\section*{How slow is slow? Moving steps and the evaporation coefficient}

Molecules leave a stepped crystal face in three stages: a step releases them onto a terrace, they diffuse there as admolecules, and they desorb. For straight, equally spaced steps a distance $d$ apart, the evaporation coefficient is
\begin{equation}
\alpha_0=\frac{2x_s}{d}\tanh\frac{d}{2x_s},\qquad x_s=\sqrt{D\tau},
\label{eq:static}
\end{equation}
where $D$ is the surface diffusion coefficient and $\tau$ the mean lifetime before desorption. One premise behind this formula is that the steps move slowly. This guide drops that premise and keeps the others.

\subsection*{Where the premise enters}

The kept premises are these. The face evaporates into vacuum. Admolecules do not interact, and they desorb from terraces. The steps are perfect: the admolecule density beside them stays at its equilibrium value $n_e$, whatever the flux and the step speed. At equilibrium every arriving vapour molecule is adsorbed, so the equilibrium arrival flux is $n_e/\tau$. The evaporation coefficient $\alpha$ is the actual desorption flux $J$, per unit terrace area, divided by $n_e/\tau$.

Let the surface rise towards $+x$. Evaporation eats into the upper terraces, so all steps move towards $+x$ at a common speed $v$. Measure $u=x-vt$ from the middle of a terrace that travels with its two steps. A steady profile $n(u)$ obeys
\begin{equation}
D\,n''+v\,n'-\frac{n}{\tau}=0,\qquad n(\pm d/2)=n_e .
\label{eq:moving}
\end{equation}
The premise of slow steps deletes the term $v\,n'$. With the scaled quantities
\begin{equation}
\xi=\frac{u}{x_s},\qquad L=\frac{d}{2x_s},\qquad \nu=\frac{n}{n_e},\qquad p=\frac{v\tau}{2x_s},
\end{equation}
the problem becomes
\begin{equation}
\nu''+2p\,\nu'-\nu=0,\qquad \nu(\pm L)=1,\qquad
\alpha=\frac{1}{2L}\int_{-L}^{L}\nu\,d\xi .
\label{eq:scaled}
\end{equation}
For $p=0$ the profile is $\nu_0=\cosh\xi/\cosh L$, and its mean is $\tanh L/L$, which is equation~\eqref{eq:static}. It tends to 1 for $L\to0$ and approaches $1/L=2x_s/d$ for large $L$.

\subsection*{Stop and predict: is the correction linear in the speed?}

Write $\nu=\nu_0+p\,\nu_1+\dots$ and decide, before solving anything, whether $\nu_1$ changes the mean density.

The first-order problem is
\begin{equation}
\nu_1''-\nu_1=-2\nu_0',\qquad \nu_1(\pm L)=0 .
\end{equation}
Since $\nu_0$ is even, the source $\nu_0'$ is odd, and so is the solution:
\begin{equation}
\nu_1=\frac{L\sinh\xi}{\sinh L}-\frac{\xi\cosh\xi}{\cosh L}.
\end{equation}
Its integral over the terrace vanishes. Motion shifts admolecules from one half of the terrace to the other without changing their number at this order. The first correction to $\alpha$ is therefore at least quadratic in $p$.

\subsection*{Solving with the motion kept}

Equation~\eqref{eq:scaled} has constant coefficients. With $\kappa=\sqrt{1+p^2}$, its solution is
\begin{equation}
\nu=e^{-p\xi}\left[\frac{\cosh pL}{\cosh\kappa L}\cosh\kappa\xi
+\frac{\sinh pL}{\sinh\kappa L}\sinh\kappa\xi\right].
\end{equation}

\textbf{Predict the shortcut.} How can you find the mean of $\nu$ without integrating this product?

Integrate the differential equation instead. The drift term contributes $2p[\nu(L)-\nu(-L)]=0$, which leaves
\begin{equation}
\alpha=\frac{\nu'(L)-\nu'(-L)}{2L}
=\frac{\kappa}{L}\left[\cosh^2(pL)\tanh\kappa L-\sinh^2(pL)\coth\kappa L\right].
\end{equation}
Over a common denominator this is
\begin{equation}
\alpha(p)=\frac{\kappa}{L}\,\frac{\cosh2\kappa L-\cosh2pL}{\sinh2\kappa L}.
\label{eq:full}
\end{equation}
Now insert $\kappa=1+p^2/2+\dots$ and $\sinh^2(pL)=p^2L^2+\dots$, and divide by $\alpha_0=\tanh L/L$:
\begin{equation}
\frac{\alpha}{\alpha_0}=1+p^2G(L)+O(p^4),\qquad
G(L)=\frac12+\frac{L}{\sinh2L}-\frac{L^2}{\sinh^2L}.
\label{eq:G}
\end{equation}

\subsection*{Stop and predict: what sets the speed?}

The speed is not a free parameter, because evaporation itself drives the steps. Which balance fixes $p$?

Let one crystal layer contain $n_s$ molecules per unit area. In the time $d/v$ one step passes each point and removes one layer, while the admolecule profile returns to its former state. Hence $J=n_sv/d$. With $J=\alpha n_e/\tau$ and $\theta=n_e/n_s$,
\begin{equation}
v=\frac{\alpha\theta d}{\tau},\qquad p=\theta L\,\alpha(p)=\theta\tanh L+O(\theta^3).
\label{eq:balance}
\end{equation}
The lifetime enters $p$ through $L=d/(2\sqrt{D\tau})$. Since $\tanh L<1$, the leading term of $p$ is smaller than $\theta$, so a small equilibrium coverage $\theta$ is sufficient for slow steps, whatever the lifetime and the spacing. The first correction becomes
\begin{equation}
\boxed{\;\delta\equiv\frac{\alpha-\alpha_0}{\alpha_0}
=\theta^2\tanh^2\!L\left[\frac12+\frac{L}{\sinh2L}-\frac{L^2}{\sinh^2L}\right]\;}
\label{eq:delta}
\end{equation}
with an error of order $\theta^4$ at fixed $L$.

\textbf{Predict the sign.} Does motion raise or lower the coefficient?

Multiply $G$ by $2\sinh^2L$ to get $\sinh^2L+L\tanh L-2L^2$. For $L>0$, $\sinh^2L>L^2+L^4/3$ and $\tanh L>L-L^3/3$, so this sum is positive and motion raises $\alpha$. There is also a ceiling: $\tanh L<2L$ makes the last two terms of $G$ add up to a negative number, so $G<1/2$. Therefore
\begin{equation}
0<\delta<\frac{\theta^2}{2}
\label{eq:bound}
\end{equation}
at this order, for every step spacing. For close steps $G\to4L^4/45$, and since $\tanh^2L\to L^2$, the correction falls as $\delta\to4\theta^2L^6/45$.

The scaled half-spacing $L=d/(2x_s)$ runs along the horizontal axis, and the plot shows $\delta/\theta^2$ from equation~\eqref{eq:delta} on logarithmic scales; dividing by $\theta^2$ leaves no other parameter to fix. For close steps the correction follows the limit $4L^6/45$, and as the spacing grows it bends away and approaches the ceiling 1/2 from below.

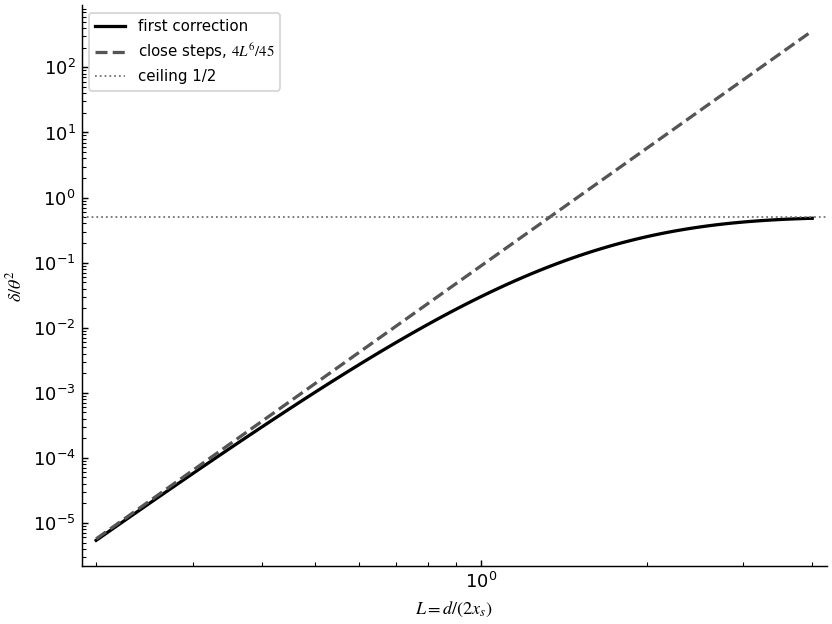

\subsection*{The size on a NaCl(100) face at 800 K}

Take a cleavage face with a mean slope of 0.002 and steps one layer high. The layer height is $a/2$, with the lattice constant $a=$ 5.64 \AA{} (compiled value at 300 K, listed by Wikipedia). Thermal expansion up to 800 K is left out of the model. The step spacing is then
\begin{equation}
d=\frac{a/2}{\text{slope}},
\end{equation}
which gives 141 nm.

The model treats one NaCl unit as the diffusing and desorbing molecule. Its diffusion length is assumed to be $x_s=$ 50 nm. The free energy for moving a molecule from a kink to a terrace site, without the configurational part, is assumed to be $W=$ 0.4 eV. With one terrace site per molecule of a layer, and dilute admolecules,
\begin{equation}
\theta=e^{-W/k_BT}.
\end{equation}

\textbf{Estimate first.} Use the ceiling~\eqref{eq:bound} before you read the results.

\begin{center}
\begin{tabular}{ll}
Quantity & Model value\\ \hline
$L=d/(2x_s)$ & 1.41\\
Coverage $\theta$ & 0.00302\\
Static coefficient $\alpha_0$ & 0.629\\
Step advance in one lifetime, $v\tau=2px_s$ & 0.268 nm\\
Ceiling $\theta^2/2$ & 4.56 × 10⁻⁶\\
Relative correction $\delta$, equation~\eqref{eq:delta} & 9.54 × 10⁻⁷\\
$\delta$ from equations~\eqref{eq:full} and~\eqref{eq:balance}, unexpanded & 9.54 × 10⁻⁷
\end{tabular}
\end{center}

The correction is less than one part in a thousand of the static coefficient. These are results of the model, since $x_s$ and $W$ were assumed. The ceiling depends on $W$ and $T$ but not on $x_s$ or $d$.

\subsection*{A last prediction}

Let the steps be far apart, $L\to\infty$, with $\theta<1$ fixed. What coverage would raise $\alpha$ by 1 percent in this model?

In equation~\eqref{eq:full} the ratio of hyperbolic functions tends to 1, so $L\alpha\to\kappa$. The balance~\eqref{eq:balance} then reads $p=\theta\sqrt{1+p^2}$, which gives
\begin{equation}
p=\frac{\theta}{\sqrt{1-\theta^2}},\qquad
\frac{\alpha}{\alpha_0}\to\frac{1}{\sqrt{1-\theta^2}} .
\end{equation}
The required coverage is 0.140. Expanding the ratio returns $1+\theta^2/2$, in agreement with equation~\eqref{eq:delta} for distant steps.